# Appendix: Spin accumulation across an isolated spin Hall film

## Model and conventions

A homogeneous, isotropic, nonmagnetic metal film fills $-t/2\le z\le t/2$ and is unbounded in $x$ and $y$. A uniform static field $E$ points along $x$. The film is isolated: its surfaces neither transmit nor flip spin. Transport is taken to be diffusive, steady, linear in $E$ and of first order in the spin Hall angle $\theta$.

Spins are quantised along $y$. The spin accumulation is measured by the splitting $\mu_s=\mu_\uparrow-\mu_\downarrow$ of the electrochemical potentials, an energy. The spin current $j_s$ is the elementary charge $e>0$ times the difference between the up and down particle fluxes along $z$. Each spin channel has conductivity $\sigma/2$, and $\theta$ is positive if $E>0$ drives up spins towards $+z$. The total spin current is the sum of a spin Hall part and a diffusive part:

$$
j_s=j_0-\frac{\sigma}{2e}\frac{d\mu_s}{dz},\qquad j_0=\theta\sigma E. \tag{1}
$$

Let $N$ be the density of states of both spins at the Fermi level of the degenerate electrons. The excess density of up over down spins is $N\mu_s/2$, and it relaxes in a time $\tau_s$. With the diffusion constant $D$, the Einstein relation $\sigma=e^2ND$ and the spin diffusion length $\lambda=\sqrt{D\tau_s}$, the steady spin balance is

$$
\frac{dj_s}{dz}=-\frac{eN\mu_s}{2\tau_s}=-\frac{\sigma\mu_s}{2e\lambda^2}. \tag{2}
$$

Since $j_0$ is uniform, (1) and (2) give $d^2\mu_s/dz^2=\mu_s/\lambda^2$, with the general solution

$$
\mu_s=A\sinh(z/\lambda)+B\cosh(z/\lambda). \tag{3}
$$

Below, $a=t/(2\lambda)$.

## The wrong attempt

**The following argument is wrong.** There are no conduction electrons outside the film, so there is no spin accumulation there. By continuity, the accumulation should vanish at both surfaces:

$$
\mu_s(\pm t/2)=0. \qquad\text{(wrong)} \tag{4}
$$

Inserting (3) gives $\pm A\sinh a+B\cosh a=0$. The determinant of this pair is $\sinh 2a>0$, so $A=B=0$ and

$$
\mu_s(z)=0\quad\text{throughout the film}. \qquad\text{(wrong)} \tag{5}
$$

## The symptom

Substituting (5) into (1) gives $j_s=j_0$ at every depth, including $z=\pm t/2$. Spin then enters through one surface and leaves through the other, although the film is isolated.

The two surface currents cancel in the balance of the whole film, so the test must be made on a part of it. Integrating (2) over the upper half, with no outflow at the surface, requires

$$
j_s(0)=\frac{\sigma}{2e\lambda^2}\int_0^{t/2}\mu_s\,dz. \tag{6}
$$

Spin that crosses the mid-plane has to relax in that half. The wrong solution gives $j_0$ on the left and zero on the right.

## The faulty line

The fault is (4). A region without conduction electrons has no conduction-electron splitting to which $\mu_s$ could be matched. An isolated surface constrains the flux, and the correct condition is

$$
j_s(\pm t/2)=0,\qquad\text{that is,}\qquad \left.\frac{d\mu_s}{dz}\right|_{\pm t/2}=2e\theta E. \tag{7}
$$

The field is absent from the differential equation for $\mu_s$ and enters through (7). Replacing (7) by (4) removes the driving term from the problem.

## The mended derivation

Inserting (3) into (7) gives

$$
A\cosh a\pm B\sinh a=2e\theta E\lambda .
$$

The difference of these equations gives $B=0$, and their sum gives $A=2e\theta E\lambda/\cosh a$. Hence

$$
\boxed{\mu_s(z)=2e\theta E\lambda\,\frac{\sinh(z/\lambda)}{\cosh[t/(2\lambda)]}} \tag{8}
$$

and the surface values are

$$
\mu_s(\pm t/2)=\pm\,2e\theta E\lambda\tanh\frac{t}{2\lambda}. \tag{9}
$$

The upper value tends to $e\theta Et$ for $t\ll\lambda$ and to $2e\theta E\lambda$ for $t\gg\lambda$. From (1), the spin current and its thickness average are

$$
j_s(z)=j_0\left[1-\frac{\cosh(z/\lambda)}{\cosh a}\right],\qquad \langle j_s\rangle=j_0\left(1-\frac{\tanh a}{a}\right). \tag{10}
$$

The current vanishes at both surfaces, and both sides of (6) now equal $j_0(1-1/\cosh a)$.

The spin current falls from its maximum at the mid-plane to zero at the two surfaces, where the accumulation reaches its extreme values of opposite sign. The curves show the profiles (8) and (10) against $z/t$ for $a$ = 1.25, in units of $2e\theta E\lambda$ and $j_0$ respectively. The horizontal lines mark the wrong attempt, which has $j_s=j_0$ and $\mu_s=0$ at every depth.

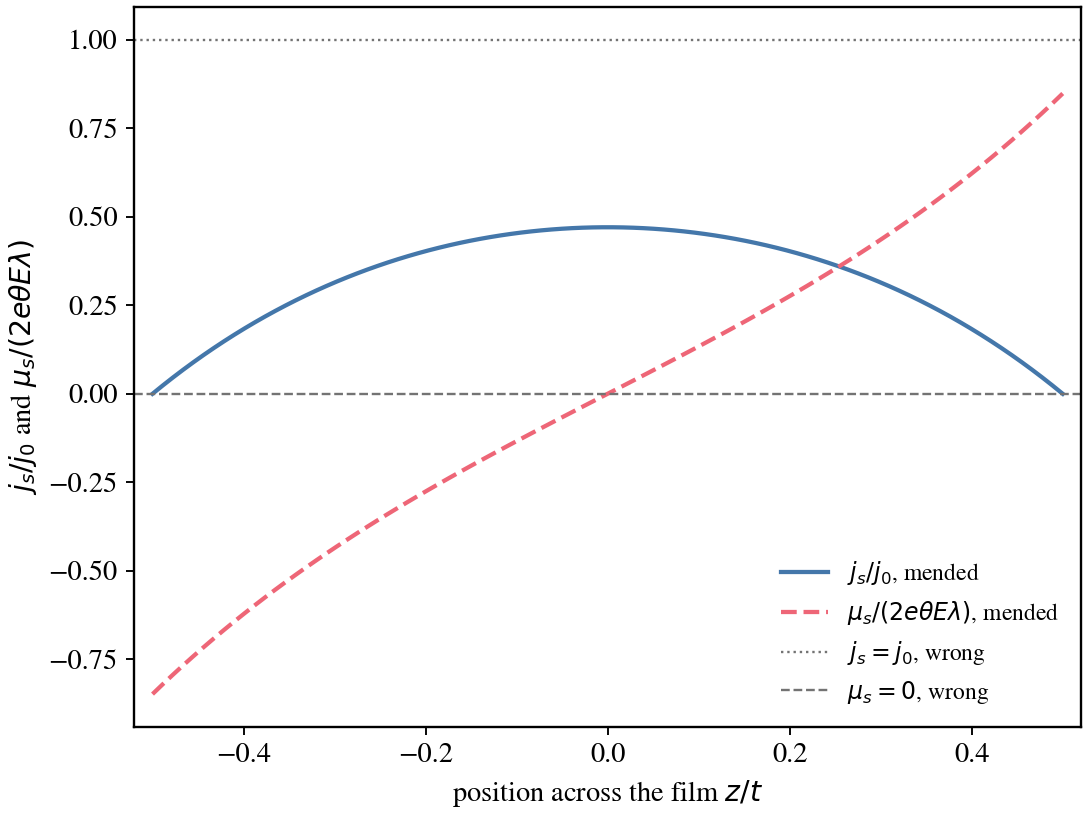

To identify the problem that the wrong attempt solves, let each surface absorb spin with a conductance $G$ per area, so that $j_s(\pm t/2)=\pm G\mu_s(\pm t/2)/(2e)$. The same steps give $B=0$ and

$$
\mu_s(t/2)=\frac{2e\theta E\lambda\tanh a}{1+(G\lambda/\sigma)\tanh a}.
$$

The isolated film is the case $G=0$. Condition (4) is the opposite limit $G\to\infty$, a film between two perfect spin sinks.

## Size of the error

Take a model of a Bi-doped Cu film with thickness 100 nm in a field of 1000 V/m. Its assumed parameters are $\sigma$ = 10⁷ S/m, $\theta$ = 0.1 and $\lambda$ = 40 nm, so the results are those of the model and not measured properties of the alloy. Here $a$ = 1.25.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $\mu_s(t/2)$ in eV | 0 | 6.79 × 10⁻⁶ |
| $j_s(\pm t/2)$ in A/m² | 1.00 × 10⁹ | 0 |
| $j_s(0)$ in A/m² | 1.00 × 10⁹ | 4.70 × 10⁸ |
| $\langle j_s\rangle$ in A/m² | 1.00 × 10⁹ | 3.21 × 10⁸ |

The wrong attempt misses the whole surface splitting, which is 84.8 % of its thick-film limit of 8.00 × 10⁻⁶ eV. It overstates the mid-plane spin current by a factor of 2.13 and the average spin current by a factor of 3.11.

By (10), these two factors diverge as $2/a^2$ and $3/a^2$ when the film is thinned. In a thick film both tend to 1, but the missed surface splitting rises to $2e\theta E\lambda$.